# Densification of ion-grown carbon by subplantation: two derivations

An energetic carbon ion that penetrates the surface of a growing carbon film can come to rest inside the network, where it raises the density. The same ion heats its surroundings, and the heat can free atoms that earlier ions left behind. The steady density follows from the competition between these two processes:

$$x=\frac{f}{\dfrac1p-f+B(E)},\qquad B(E)\propto E^{5/3}.$$

Below, this result is derived twice, and then evaluated for a model film at an ion energy where relaxation dominates.

## Definitions and shared premises

**Flux.** $\Phi$ is the number of film-forming carbon atoms arriving per unit area and time. A fraction $p$ arrives as ions, each carrying one carbon atom and the energy $E$. The rest arrives as neutrals of low energy. Every arriving atom stays, and none is sputtered away.

**Two kinds of atom.** A fraction $f$ of the ions penetrates the surface and is trapped below it. All other arriving atoms, neutrals and non-penetrating ions alike, join the surface layer and become *host* atoms. The product $pf$ is less than 1.

**Densification.** $x$ is the number of trapped atoms per host atom. The host has $n$ atoms per unit volume, and trapped atoms add mass without adding volume. The density is then proportional to $n(1+x)$, so $x$ is the fractional densification $\Delta\rho/\rho$ relative to the host.

**Relaxation.** Each arriving ion, penetrating or not, frees $Bx$ trapped atoms on average. Freed atoms leave the trapped population for the surface. Their addition to the surface layer is neglected, so host atoms are added at the rate

$$G=\Phi(1-pf).$$

**Thermal spike.** Each ion releases its energy $E$ as heat at one point inside the film at time $t=0$. The heat spreads by conduction in a medium treated as infinite, with constant thermal diffusivity $D$ and heat capacity $3nk$ per unit volume, where $k$ is Boltzmann's constant. The initial temperature is set to zero, and spikes do not overlap. The heat equation then gives

$$kT(r,t)=\frac{E}{3n\,(4\pi Dt)^{3/2}}\,e^{-r^2/4Dt}.$$

A trapped atom escapes at the rate $\nu e^{-E_0/kT}$, with attempt frequency $\nu$ and barrier $E_0$. The trapped population is taken as uniform and unchanged during a single spike.

Two scales simplify the algebra. $V_0$ is the volume that the energy $E$ could bring uniformly to $kT=E_0$, and $t_0$ is the time the heat needs to spread over such a volume:

$$V_0=\frac{E}{3nE_0},\qquad (4\pi Dt_0)^{3/2}=V_0 .$$

With them the temperature field becomes

$$\frac{E_0}{kT}=\left(\frac{t}{t_0}\right)^{3/2}e^{r^2/4Dt}. \tag{1}$$

## Route 1: an atom budget and a direct spike integral

### Step 1: the budget of the growing film

Count what one unit of area gains per unit time.

| Population | Gain | Loss |
|---|---|---|
| Host atoms | $\Phi(1-pf)$ | none |
| Trapped atoms | $\Phi pf$ | $\Phi pBx$ |

In steady growth the added material has the same composition as the film already present. The ratio of the two net gains is therefore $x$ itself:

$$x=\frac{\Phi pf-\Phi pBx}{\Phi(1-pf)} .$$

The total flux cancels. Multiplying out and collecting the terms in $x$ gives

$$x\,(1-pf+pB)=pf .$$

Division by $p$ and by the bracket yields

$$x=\frac{f}{1/p-f+B}. \tag{2}$$

### Step 2: the energy dependence of $B$

The number of atoms freed by one spike is the escape rate integrated over space and time, weighted with the density $nx$ of trapped atoms:

$$Bx=nx\,\nu\int_0^\infty dt\int_0^\infty 4\pi r^2\,e^{-E_0/kT}\,dr .$$

Introduce $s=t/t_0$ and $u=r/\sqrt{4Dt}$. At fixed $t$, the volume element is $4\pi r^2dr=(4Dt_0)^{3/2}s^{3/2}\,4\pi u^2du$, and $(4Dt_0)^{3/2}=V_0/\pi^{3/2}$. With equation (1),

$$B=n\nu t_0V_0\;\frac{4\pi}{\pi^{3/2}}\int_0^\infty u^2du\int_0^\infty s^{3/2}\exp\!\left(-s^{3/2}e^{u^2}\right)ds .$$

For the inner integral put $w=s^{3/2}$, so that $ds=\tfrac23w^{-1/3}dw$:

$$\int_0^\infty \tfrac23\,w^{2/3}e^{-we^{u^2}}dw=\tfrac23\,\Gamma\!\left(\tfrac53\right)e^{-5u^2/3}.$$

The outer integral is Gaussian:

$$4\pi\int_0^\infty u^2e^{-5u^2/3}du=\left(\frac{3\pi}{5}\right)^{3/2}.$$

Together,

$$B=K\,n\nu t_0V_0,\qquad K=\frac23\left(\frac35\right)^{3/2}\Gamma\!\left(\tfrac53\right). \tag{3}$$

The numerical factor is $K$ = 0.280. Since $t_0=V_0^{2/3}/(4\pi D)$, equation (3) can be written as

$$B=\frac{K\,n\nu}{4\pi D}\left(\frac{E}{3nE_0}\right)^{5/3}. \tag{4}$$

The exponent has two parts. The heated volume contributes $E^1$, and the time for which it stays hot contributes $E^{2/3}$. This completes the first derivation.

## Route 2: the life of one trapped atom and the history of isotherms

### Step 1: survival in the active layer

Follow a single trapped atom instead of the whole film. Let the ions act in a layer below the surface that contains a fixed number $M$ of host atoms per unit area. The layer moves upward with the surface, and its trapped atoms are well mixed. A trapped atom can leave this layer in two ways.

*Burial.* Host atoms are added at the top at the rate $G$, so the lower boundary passes $G$ host atoms per unit area and time. Because of the mixing, each trapped atom has the same chance per unit time of being left behind:

$$h_{\rm b}=\frac{G}{M}.$$

*Release.* Ions arrive at the rate $p\Phi$, and each frees $Bx$ atoms. The layer holds $Mx$ trapped atoms per unit area, which share these releases equally:

$$h_{\rm r}=\frac{p\Phi\,Bx}{Mx}=\frac{p\Phi B}{M}.$$

Both chances are independent of the atom's age $a$. The probability that it is still in the layer at age $a$ is therefore

$$S(a)=e^{-(h_{\rm b}+h_{\rm r})a}.$$

The trapped atoms now present are the survivors of all earlier arrivals. Arrivals occur at the rate $pf\Phi$, so after long growth the layer holds

$$Mx=\int_0^\infty pf\Phi\,S(a)\,da=\frac{pf\Phi}{h_{\rm b}+h_{\rm r}}=\frac{pf\Phi M}{\Phi(1-pf)+p\Phi B}.$$

Both $M$ and $\Phi$ cancel, leaving

$$x=\frac{pf}{1-pf+pB}=\frac{f}{1/p-f+B}.$$

The material left behind at the lower boundary has the composition of the mixed layer, so this $x$ is also the densification of the finished film.

### Step 2: counting by temperature

Instead of integrating the escape rate point by point, sort the points of space and time by their temperature. Let $\Omega(z)$ be the volume, integrated over time, in which $E_0/kT<z$. Equation (1) shows that at time $t$ this region is a sphere of radius $r_z$ with

$$r_z^2=6Dt\,\ln\frac{t_z}{t},\qquad t_z=z^{2/3}t_0 .$$

The sphere exists until $t_z$ and then vanishes. With $\sigma=t/t_z$,

$$\Omega(z)=\int_0^{t_z}\frac{4\pi}{3}r_z^3\,dt=\frac{4\pi}{3}(6D)^{3/2}t_z^{5/2}\int_0^1\left(\sigma\ln\frac1\sigma\right)^{3/2}d\sigma .$$

The substitution $\sigma=e^{-y}$ turns the last integral into $\int_0^\infty y^{3/2}e^{-5y/2}dy=\Gamma(\tfrac52)\left(\tfrac25\right)^{5/2}$, where $\Gamma(\tfrac52)=\tfrac34\sqrt\pi$. Also $(6Dt_0)^{3/2}=V_0\,(3/2\pi)^{3/2}$. Hence

$$\Omega(z)=\frac25\left(\frac35\right)^{3/2}t_0V_0\,z^{5/3}.$$

The part of space and time with $E_0/kT$ between $z$ and $z+dz$ measures $\Omega'(z)\,dz$, and there the escape rate is $\nu e^{-z}$. The number of releases per unit $x$ is therefore

$$B=n\nu\int_0^\infty e^{-z}\,\Omega'(z)\,dz=n\nu\int_0^\infty e^{-z}\,\Omega(z)\,dz,$$

where the boundary terms of the integration by parts vanish. The remaining integral is $\int_0^\infty z^{5/3}e^{-z}dz=\Gamma(\tfrac83)=\tfrac53\Gamma(\tfrac53)$, so

$$B=\frac23\left(\frac35\right)^{3/2}\Gamma\!\left(\tfrac53\right)n\nu t_0V_0 .$$

This is equation (3) again. Since $t_0V_0\propto E^{5/3}$ at fixed material parameters, $B\propto E^{5/3}$.

## What each route assumes

Both routes use the shared premises: the division into host and trapped atoms, the neglected return of freed atoms to the surface layer, and the point spike with constant thermal properties. They differ in what they add.

| | Route 1 | Route 2 |
|---|---|---|
| Object followed | the whole film | one trapped atom |
| Condition on growth | composition of added material equals that of the film | growth has lasted long enough for all ages to be represented |
| Condition on the ion-affected region | its densification equals the film's $x$ | a layer of fixed host content, well mixed |
| Additional quantity | none | layer content $M$, which cancels |
| Spike calculation | integral over position and time | integral over temperature |

Route 1 does not ask how the uniform composition comes about. Route 2 supplies a mechanism, mixing, and pays for it with an additional premise.

## A model film at 1000 eV

The following parameters are assumed for a model carbon film. The results belong to this model.

| Assumed parameter | Value |
|---|---|
| Ion fraction $p$ | 0.8 |
| Penetrating fraction $f$ | 0.8 |
| Host density $n$ | 10²³ cm⁻³ |
| Attempt frequency $\nu$ | 10¹³ s⁻¹ |
| Escape barrier $E_0$ | 3 eV |
| Thermal diffusivity $D$ | 0.05 cm²/s |

**Step 1: spike scales.** The volume is $V_0$ = 1.11 nm³ and the time is $t_0$ = 17.1 fs.

**Step 2: relaxation.** Equation (3) gives $B$ = 5.31. The other part of the denominator is $1/p-f$ = 0.450. Relaxation is larger by a factor of 11.8, so it dominates.

**Step 3: densification.** Equation (2) gives $x$ = 0.139, or 13.9 percent. Without relaxation, $B=0$, the same fluxes would give $x=pf/(1-pf)$ = 1.78.

### The relaxation-dominated limit

When $B$ is much larger than $1/p-f$, equation (2) reduces to

$$x\simeq\frac fB\propto f\,E^{-5/3}.$$

The ratio of this estimate to the full formula is $1+(1/p-f)/B$. Here the estimate is $f/B$ = 0.151, which is 8.48 percent above the value from equation (2).

At fixed $f$ and $p$, the local exponent of the energy dependence is

$$\frac{d\ln x}{d\ln E}=-\frac53\,\frac{B}{1/p-f+B},$$

which equals −1.54 in the model. The corresponding exponent for the ion fraction, at fixed $f$ and $E$, is

$$\frac{d\ln x}{d\ln p}=\frac{1/p}{1/p-f+B},$$

or 0.217. In the model, at fixed $f$, a small relative change of ion energy thus alters the density more than an equal relative change of ion fraction.

The two parts of the denominator are equal at the energy

$$E_{\rm c}=E\left(\frac{1/p-f}{B(E)}\right)^{3/5}.$$

With $f$ held at its assumed value, $E_{\rm c}$ = 228 eV. Above this energy relaxation is the larger part.

The limit $f/B$ lies above the full densification of equation (2) at every ion energy plotted, by a factor of 2 at $E_{\rm c}$ and by less and less at higher energies. Below $E_{\rm c}$ the limit keeps rising, while the full result levels off towards the value without relaxation. Both curves are drawn for fixed $p$ = 0.8 and $f$ = 0.8, with the other parameters of the model film unchanged.

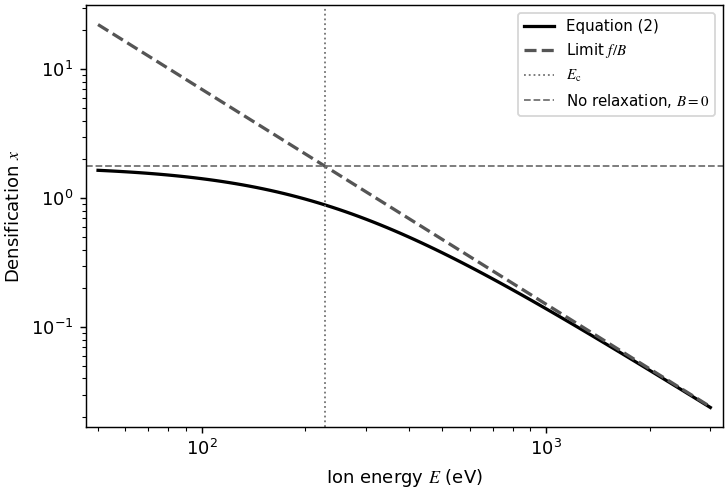

### What the neglected return of atoms changes

If freed atoms are added to the host, the budget of Route 1 becomes

$$x_{\rm r}=\frac{pf-pBx_{\rm r}}{1-pf+pBx_{\rm r}},\qquad\text{so}\qquad x_{\rm r}\,(1-pf+pB+pBx_{\rm r})=pf .$$

Comparison with equation (2) gives

$$\frac{x}{x_{\rm r}}=1+\frac{pB\,x_{\rm r}}{1-pf+pB}<1+x_{\rm r}.$$

The neglect raises the calculated densification by a relative amount smaller than $x_{\rm r}$. In the model $x_{\rm r}$ = 0.125, compared with $x$ = 0.139.

The host growth rate is affected more strongly. The returning flux $pBx_{\rm r}\Phi$ is 1.47 times the directly added flux $(1-pf)\Phi$. Equation (2) may therefore serve for the density while $G$ is a poor estimate of the growth rate.

### What the unchanged population during a spike implies

A trapped atom can be freed once, whereas equation (3) counts expected escapes from an undiminished population. The expected number $m$ for one atom is largest at the centre of the spike, where

$$m_0=\nu t_0\int_0^\infty e^{-s^{3/2}}ds=\nu t_0\,\Gamma\!\left(\tfrac53\right).$$

The probability of being freed is $1-e^{-m}$, which lies between $m-m^2/2$ and $m$. The true $B$ of the spike model therefore lies between $(1-m_0/2)B$ and $B$. With $m_0$ = 0.154, this places the densification from equation (2) between 0.139 and 0.150.

The product $\nu t_0$ = 0.171 is less than 1, so the spike passes its characteristic time within one attempt period. Using the escape rate at the instantaneous temperature on this time scale is part of the model's premises.